# How fast does a nucleon cascade die out in a shield when each collision makes new nucleons?

I want to estimate how the soft-error rate of a memory array falls when shielding is placed above it. The nucleons enter the shield with a differential energy spectrum $E^{-p}$, and my case is a hard spectrum with $p$ = 2.5. A nucleon interacts after a mean path $\lambda$, but each interaction also releases secondary nucleons, with a yield $dn/dx$ in the energy fraction $x$. So the flux should fall more slowly than $e^{-X/\lambda}$. What is the actual attenuation length, does the spectrum change its slope on the way down, and how does the answer depend on $p$?

---

## Answer

Under the premises listed below, the spectrum keeps its slope and the flux falls exponentially with the attenuation length

$$
\Lambda=\frac{\lambda}{1-Z},\qquad Z=\int_0^1 x^{\,p-1}\,\frac{dn}{dx}\,dx .
$$

The number $Z$ is the spectrum-weighted yield: it states what fraction of the nucleons removed by collisions at a given energy is replaced by secondaries from collisions at higher energies. The derivation follows the cascade generation by generation and then adds the generations.

### Premises and notation

The depth $X$ is a mass depth, that is, density integrated along the path, in g/cm². The interaction length $\lambda$ is measured in the same unit. The flux $\Phi(E,X)$ is the mean number of nucleons per unit area, time and energy at depth $X$. Protons and neutrons are counted together.

1. **One direction.** All nucleons travel along the $X$ axis, and secondaries keep the direction of their parent.
2. **Steady beam.** The incident flux does not depend on time.
3. **Constant interaction length.** The probability of an interaction in a thin layer $dX$ is $dX/\lambda$, for protons and neutrons alike and at every energy considered.
4. **Scaling.** An interaction removes the incoming nucleon of energy $E'$ and releases on average $f(x)\,dx$ nucleons with energies between $xE'$ and $(x+dx)E'$, where $0<x<1$ and $f(x)=dn/dx$. The function $f$ does not depend on $E'$. A projectile that survives with reduced energy is counted among the released nucleons.
5. **No other gains or losses.** Between interactions a nucleon keeps its energy. Other secondary particles do not feed nucleons back into the beam.
6. **Energy budget.** The released nucleons together carry on average no more than the energy of the projectile:
$$
K=\int_0^1 x f(x)\,dx\le 1 .
$$
7. **Power-law entry spectrum.** At the top of the shield, for all energies above a lower limit $E_*$,
$$
\Phi(E,0)=\Phi_0\left(\frac{E}{E_0}\right)^{-p},\qquad p>2,
$$
with a reference energy $E_0$ and a constant $\Phi_0$.

A nucleon of energy $E$ descends from nucleons of higher energy. The flux above $E_*$ can therefore be calculated without knowing the spectrum below $E_*$.

### Step 1: the balance in a thin layer

Consider nucleons with energies between $E$ and $E+dE$ that cross a layer of thickness $dX$.

The layer removes the fraction $dX/\lambda$ of them. The loss per unit energy is $\Phi(E,X)\,dX/\lambda$.

The layer also supplies new ones. Parents with energies between $E'$ and $E'+dE'$ interact at the rate $\Phi(E',X)\,dE'\,dX/\lambda$ per unit area. A secondary of such a parent has energy $E$ if its fraction is $x=E/E'$. At fixed $E'$, the energy interval $dE$ corresponds to $dx=dE/E'$. Each interaction therefore supplies $f(E/E')\,dE/E'$ nucleons to the interval.

Adding the contributions of all parents and subtracting the loss gives the transport equation

$$
\frac{\partial\Phi(E,X)}{\partial X}
=-\frac{\Phi(E,X)}{\lambda}
+\frac1\lambda\int_E^\infty \Phi(E',X)\,f\!\left(\frac{E}{E'}\right)\frac{dE'}{E'} .
$$

The factor $1/E'$ converts a yield per unit fraction into a yield per unit energy. It decides the exponent in $Z$, as the next step shows.

### Step 2: what one collision does to a power law

Insert a pure power law $E'^{-p}$ into the gain integral, and substitute $x=E/E'$. Then $E'=E/x$ and

$$
dE'=-\frac{E}{x^2}\,dx,\qquad \frac{dE'}{E'}=-\frac{dx}{x}.
$$

The limit $E'=E$ becomes $x=1$, and $E'\to\infty$ becomes $x\to0$. The minus sign reverses the order of the limits:

$$
\int_E^\infty E'^{-p}f\!\left(\frac{E}{E'}\right)\frac{dE'}{E'}
=\int_0^1\left(\frac{E}{x}\right)^{-p}f(x)\,\frac{dx}{x}
=E^{-p}\int_0^1x^{\,p-1}f(x)\,dx
=Z\,E^{-p}.
$$

The collision returns the same power law, multiplied by $Z$. The spectral factor supplies $x^p$ and the conversion factor supplies $x^{-1}$, which together make $x^{p-1}$.

The integral $Z$ is finite. For $p>2$ and $0<x<1$ one has $x^{p-1}<x$, so $Z\le K\le1$ by premise 6.

### Step 3: the cascade, generation by generation

Sort the nucleons at depth $X$ by the number $n$ of collisions in their line of descent from the top of the shield. Let $\Phi_n$ be the flux of generation $n$. Collisions along a line of descent occur independently with probability $dX/\lambda$ per layer, so their number within a finite depth is finite with probability one. Hence

$$
\Phi=\sum_{n=0}^{\infty}\Phi_n .
$$

Generation 0 has losses but no gain, so

$$
\frac{\partial\Phi_0^{\rm gen}}{\partial X}=-\frac{\Phi_0^{\rm gen}}{\lambda}
\quad\Rightarrow\quad
\Phi_0^{\rm gen}(E,X)=\Phi(E,0)\,e^{-X/\lambda}.
$$

Here the superscript distinguishes the flux of generation 0 from the constant $\Phi_0$ in premise 7.

For $n\ge1$, generation $n$ is fed by collisions of generation $n-1$ and is absent at the top:

$$
\frac{\partial\Phi_n}{\partial X}=-\frac{\Phi_n}{\lambda}
+\frac1\lambda\int_E^\infty\Phi_{n-1}(E',X)\,f\!\left(\frac{E}{E'}\right)\frac{dE'}{E'},
\qquad \Phi_n(E,0)=0 .
$$

The claim is that

$$
\Phi_n(E,X)=\Phi(E,0)\,e^{-X/\lambda}\,\frac{1}{n!}\left(\frac{ZX}{\lambda}\right)^n .
$$

It is proved by induction. For $n=0$ it is the solution just found. Suppose that it holds for $n-1$. Then $\Phi_{n-1}$ is a power law in energy times a function of depth, and Step 2 turns the gain integral into $Z\,\Phi_{n-1}(E,X)$. Multiplying the equation for $\Phi_n$ by $e^{X/\lambda}$ merges the loss term with the derivative:

$$
\frac{\partial}{\partial X}\left(e^{X/\lambda}\Phi_n\right)
=\frac{Z}{\lambda}\,e^{X/\lambda}\Phi_{n-1}
=\Phi(E,0)\,\frac{Z}{\lambda}\,\frac{1}{(n-1)!}\left(\frac{ZX}{\lambda}\right)^{n-1}.
$$

Integrate from 0 to $X$. The lower limit contributes nothing, because $\Phi_n(E,0)=0$. On the right,

$$
\frac{Z^n}{\lambda^n(n-1)!}\int_0^X u^{\,n-1}\,du=\frac{1}{n!}\left(\frac{ZX}{\lambda}\right)^n .
$$

Multiplication by $e^{-X/\lambda}$ gives the claimed form for $n$, which completes the induction.

### Step 4: adding the generations

Every generation has the same energy dependence, so the sum acts on the depth factors alone. It is the exponential series:

$$
\Phi(E,X)=\Phi(E,0)\,e^{-X/\lambda}\sum_{n=0}^\infty\frac{1}{n!}\left(\frac{ZX}{\lambda}\right)^n
=\Phi(E,0)\,e^{-X/\lambda}e^{ZX/\lambda}.
$$

Therefore

$$
\boxed{\;\Phi(E,X)=\Phi_0\left(\frac{E}{E_0}\right)^{-p}e^{-X/\Lambda},\qquad
\Lambda=\frac{\lambda}{1-Z}\;}
$$

The slope $p$ is the same at every depth. The attenuation length is defined by $1/\Lambda=-\partial\ln\Phi/\partial X$, and here this derivative depends on neither energy nor depth.

### Step 5: two independent checks

**Substitution into the transport equation.** For the boxed flux, the left side is $-\Phi/\Lambda=-(1-Z)\Phi/\lambda$. By Step 2, the right side is $-\Phi/\lambda+Z\Phi/\lambda$. The two sides agree.

**Counting nucleons above a threshold.** The exponent $p-1$ can be obtained without the conversion factor $1/E'$. Let $J(E)$ be the number flux of nucleons with energies above $E$. Integration of the power law gives $J(E)\propto E^{-(p-1)}$. A secondary with fraction $x$ lies above $E$ if its parent lies above $E/x$, and the flux of such parents is

$$
J(E/x)=x^{\,p-1}J(E).
$$

Weighting with $f(x)\,dx$ and integrating gives a supply of $Z\,J(E)/\lambda$ per unit depth, with the same $Z$ as before. The loss is $J(E)/\lambda$. The net rate is $-(1-Z)J/\lambda$, so the integral flux has the same attenuation length $\Lambda$.

### How the slope of the spectrum enters

Let $f$ be an ordinary function, positive on some interval inside $0<x<1$. Then the inequality $x^{p-1}<x$ is strict where $f$ contributes, and

$$
0<Z<K\le1,\qquad \lambda<\Lambda .
$$

If in addition $K<1$, then $1-Z>1-K>0$, and the length is bounded from above as well:

$$
\lambda<\Lambda<\frac{\lambda}{1-K}.
$$

The upper bound contains the energy fraction $K$ and not the slope. It therefore covers every spectrum with $p>2$.

Now compare two slopes $p_1<p_2$, both above 2, with the same $f$ and $\lambda$. For $0<x<1$,

$$
x^{\,p_1-1}>x^{\,p_2-1}\quad\Rightarrow\quad Z(p_1)>Z(p_2)\quad\Rightarrow\quad \Lambda(p_1)>\Lambda(p_2).
$$

A harder spectrum penetrates deeper. The reason lies in the supply of parents: relative to the flux at $E$, the flux at the parent energy $E/x$ is $x^p$, and this ratio is larger for smaller $p$. More parents per nucleon mean more replacements.

### From the flux to the soft-error rate

Let $\sigma(E)$ be the upset cross-section of the array. Assume that it is the same function for protons and neutrons, and that it vanishes below a threshold $E_{\rm th}\ge E_*$. If the integral converges, the upset rate under the shield is

$$
R(X)=\int_{E_{\rm th}}^\infty\sigma(E)\,\Phi(E,X)\,dE
=e^{-X/\Lambda}\int_{E_{\rm th}}^\infty\sigma(E)\,\Phi(E,0)\,dE
=R(0)\,e^{-X/\Lambda}.
$$

The depth factor leaves the integral because it does not depend on energy. The relative reduction of the error rate therefore needs neither the cross-section nor its threshold. The mass depth that reduces the rate tenfold follows from $e^{-X_{10}/\Lambda}=1/10$:

$$
X_{10}=\Lambda\ln10 .
$$

The generations also show where the arriving nucleons come from. Dividing $\Phi_n$ by $\Phi$ gives the share of generation $n$:

$$
\frac{\Phi_n}{\Phi}=e^{-\mu}\frac{\mu^n}{n!},\qquad \mu=\frac{ZX}{\lambda}.
$$

This is a Poisson distribution with mean $\mu$. The share that arrives without any collision is $e^{-\mu}$. At a given depth, the total flux exceeds the flux of uncollided nucleons by the factor $e^{\mu}$.

### Numerical illustration for the hard spectrum

Take a model shield with the yield

$$
f(x)=a(1-x).
$$

The assumed parameters are $a$ = 3 and $\lambda$ = 90 g/cm². The memory array lies under a mass depth $X$ = 200 g/cm², and the spectrum has $p$ = 2.5. All results below belong to this model.

The mean number of released nucleons and their energy fraction are

$$
\int_0^1a(1-x)\,dx=\frac a2,\qquad
K=\int_0^1a\,x(1-x)\,dx=a\left(\frac12-\frac13\right)=\frac a6 .
$$

These are 1.50 nucleons per collision and $K$ = 0.500, so the energy budget is respected. The spectrum-weighted yield is

$$
Z=a\int_0^1\left(x^{\,p-1}-x^{\,p}\right)dx
=a\left(\frac1p-\frac1{p+1}\right)=\frac{a}{p(p+1)} .
$$

The table gives the results for the hard spectrum, with a softer one of slope 2.7 in the same shield for comparison.

| Quantity | $p$ = 2.5 | $p$ = 2.7 |
|---|---:|---:|
| $Z$ | 0.343 | 0.300 |
| $\Lambda$ in g/cm² | 137 | 129 |
| $R(X)/R(0)$ | 0.232 | 0.211 |
| $X_{10}$ in g/cm² | 315 | 296 |

For the hard spectrum, $\mu$ = 0.762, and the share of arriving nucleons without any collision is 0.467. Counting these alone would give the reduction factor $e^{-X/\lambda}$ = 0.108. With the secondaries included, the factor is 0.232, which is larger by the ratio $e^\mu$ = 2.14. The shield thus lowers the model array's soft-error rate to 0.232 of its unshielded value, and a tenfold reduction requires 315 g/cm².

The attenuation length $\Lambda$ is plotted against the spectral slope $p$ for the model shield, with $a$ = 3 and $\lambda$ = 90 g/cm² held fixed. It falls from the upper bound $\lambda/(1-K)$ at $p=2$ towards the interaction length $\lambda$ as the spectrum becomes softer.

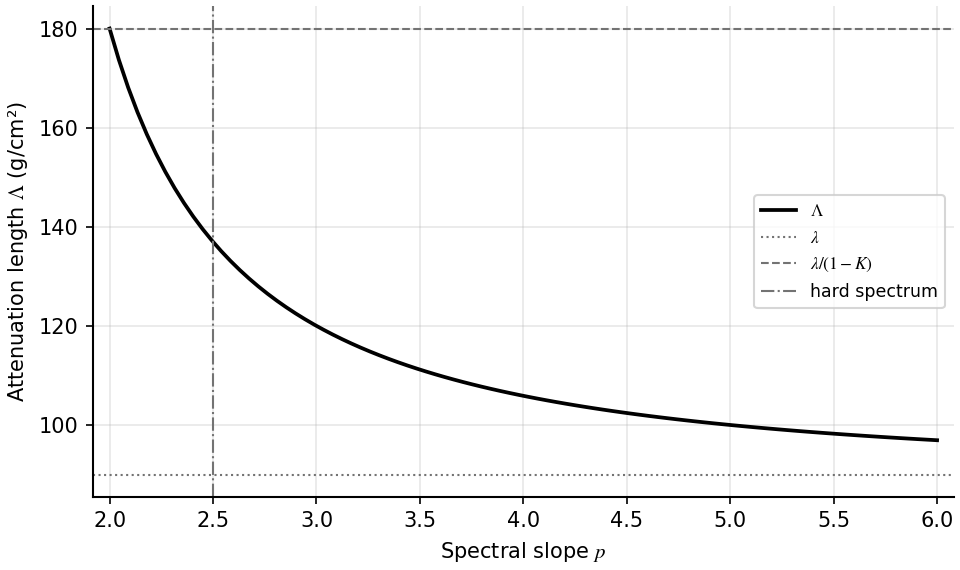

